\section*{Optimum drift layer when conductivity is sublinear in doping}

\subsection*{Premises}
A uniformly doped one-dimensional layer of thickness $W$ and donor density $N$ blocks a voltage $V$ at a fixed peak field $E_c$. All donors contribute to depletion, and $E_1$ is the field magnitude at the far side. With permittivity $\varepsilon$ and elementary charge $q$,
\begin{equation}
E_1=E_c-\frac{qNW}{\varepsilon},\qquad V=\frac{(E_c+E_1)W}{2},\qquad N=\frac{2\varepsilon(E_cW-V)}{qW^2}.
\end{equation}
The condition $0\le E_1<E_c$ means $1<E_cW/V\le 2$. In the on-state the whole layer is ohmic, with area-specific resistance $R=W/\sigma(N)$.

The example is a model semiconductor with fully ionised donors and mobility
\begin{equation}
\mu(N)=\frac{\mu_L}{1+(N/N_r)^{\gamma}} .
\end{equation}
Assumed parameters: $\mu_L=$ 1000 cm$^2$/(V\,s), $N_r=$ 2 × 10¹⁷ cm$^{-3}$, $\gamma=$ 0.6, relative permittivity 10 and $E_c=$ 2.5 × 10⁶ V/cm. The required voltage is 3000 V.

\subsection*{Wrong attempt}
\textbf{This attempt is wrong.} At $N_f=$ 5 × 10¹⁷ cm$^{-3}$ the slope of $\ln\sigma$ against $\ln N$ is $\beta_f=$ 0.620. So take
\begin{equation}
\sigma(N)=\sigma(N_f)\,(N/N_f)^{\beta_f}
\end{equation}
at every doping. Then $R\propto W^{1+2\beta_f}/(E_cW-V)^{\beta_f}$, which is smallest at
\begin{equation}
W=\frac{(1+2\beta_f)V}{(1+\beta_f)E_c}.
\end{equation}
\textbf{Wrong answer:} $W=$ 16.6 $\mu$m, $N=$ 4.61 × 10¹⁵ cm$^{-3}$, $R=$ 1.03 m$\Omega$\,cm$^2$.

\subsection*{Symptom}
The mobility implied by this answer, $\sigma/(qN)$, is 2180 cm$^2$/(V\,s). That exceeds $\mu_L$, the upper bound of the mobility law.

\subsection*{Faulty line}
The fault is the power law for $\sigma(N)$. Its exponent is a tangent slope at $N_f$, yet it is used 2.0 decades lower in doping.

\subsection*{Mended derivation}
Define the local exponent
\begin{equation}
\beta(N)=\frac{d\ln\sigma}{d\ln N}=1-\gamma\,\frac{(N/N_r)^\gamma}{1+(N/N_r)^\gamma}.
\end{equation}
At fixed $V$ and $E_c$,
\begin{equation}
\frac{d\ln R}{dW}=\frac{1}{W}-\beta\left(\frac{E_c}{E_cW-V}-\frac{2}{W}\right)
=\frac{(1+\beta)E_cW-(1+2\beta)V}{W(E_cW-V)} .
\end{equation}
Hence, with $\beta_*=\beta(N_*)$ taken at the optimum doping $N_*$,
\begin{equation}
W_*=\frac{(1+2\beta_*)V}{(1+\beta_*)E_c},\quad
E_1=\frac{E_c}{1+2\beta_*},\quad
N_*=\frac{2\varepsilon\beta_*(1+\beta_*)E_c^2}{(1+2\beta_*)^2qV}.
\end{equation}
The first and last relations are solved together. As $W$ rises through the allowed range, $N$ rises and $\beta$ falls, so $(1+2\beta)/(1+\beta)$ falls. The derivative therefore changes sign once, from negative to positive, and the solution is the minimum.

\subsection*{Size of the error}
\begin{tabular}{lll}
 & Wrong & Mended\\
Exponent & 0.620 & 0.940\\
$W$ ($\mu$m) & 16.6 & 17.8\\
$N$ (cm$^{-3}$) & 4.61 × 10¹⁵ & 5.06 × 10¹⁵\\
$E_1$ (V/cm) & 1.12 × 10⁶ & 8.68 × 10⁵\\
$R$ (m$\Omega$\,cm$^2$) & 1.03 & 2.44
\end{tabular}

The wrong thickness is 6.9\% too small, and the predicted resistance is 58\% too low. With the model's true mobility, the wrongly designed layer has a resistance 1.8\% above the minimum. The slip thus damages the resistance forecast more than the design.

Layer thickness $W$ is varied in the plot of $R$ for the mobility law and for the wrong power law, with $V=$ 3000 V and $E_c=$ 2.5 × 10⁶ V/cm held fixed and $N$ following from $W$. The two minima lie close together in $W$, but the power-law curve runs far below the other over the whole range shown.

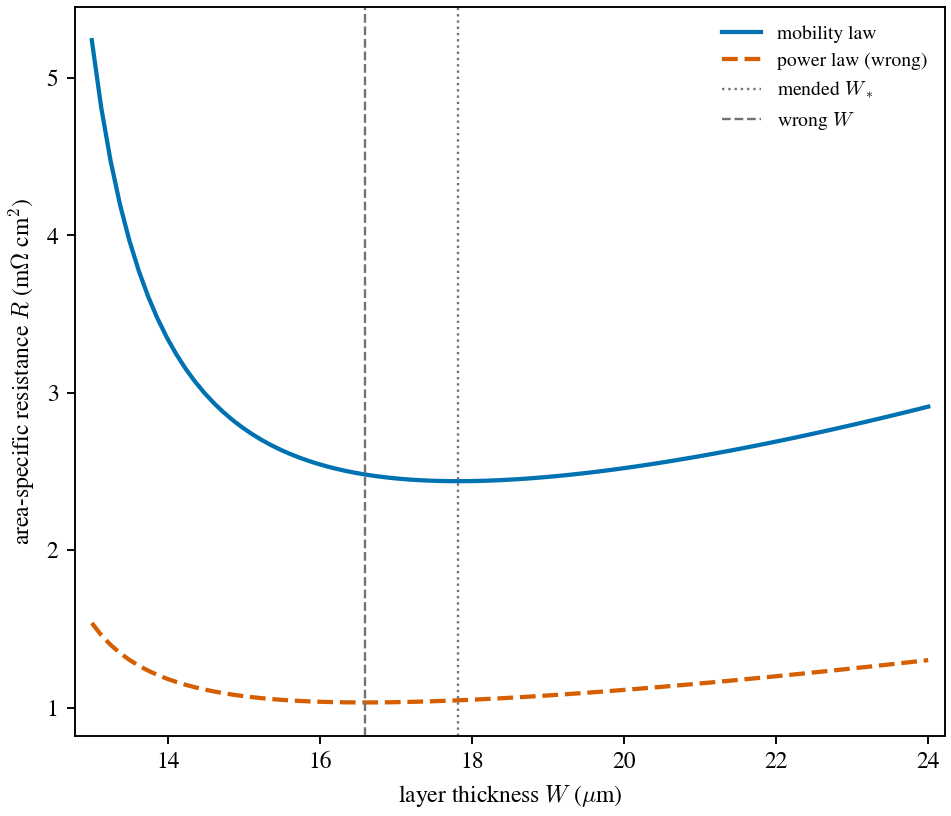

\subsection*{Constant exponent: strong freeze-out}
If $\beta$ is constant with $0<\beta\le1$, the formulas for $W_*$, $E_1$ and $N_*$ are explicit. Take uncompensated, nondegenerate donors at fixed temperature and mobility, with electron density $n$ obeying $n^2=K(N-n)$. For $N\gg K$, $n\to\sqrt{KN}$ and $\beta\to1/2$. If reverse bias still depletes all donors, $E_cW_*/V=4/3$ and $E_1=E_c/2$.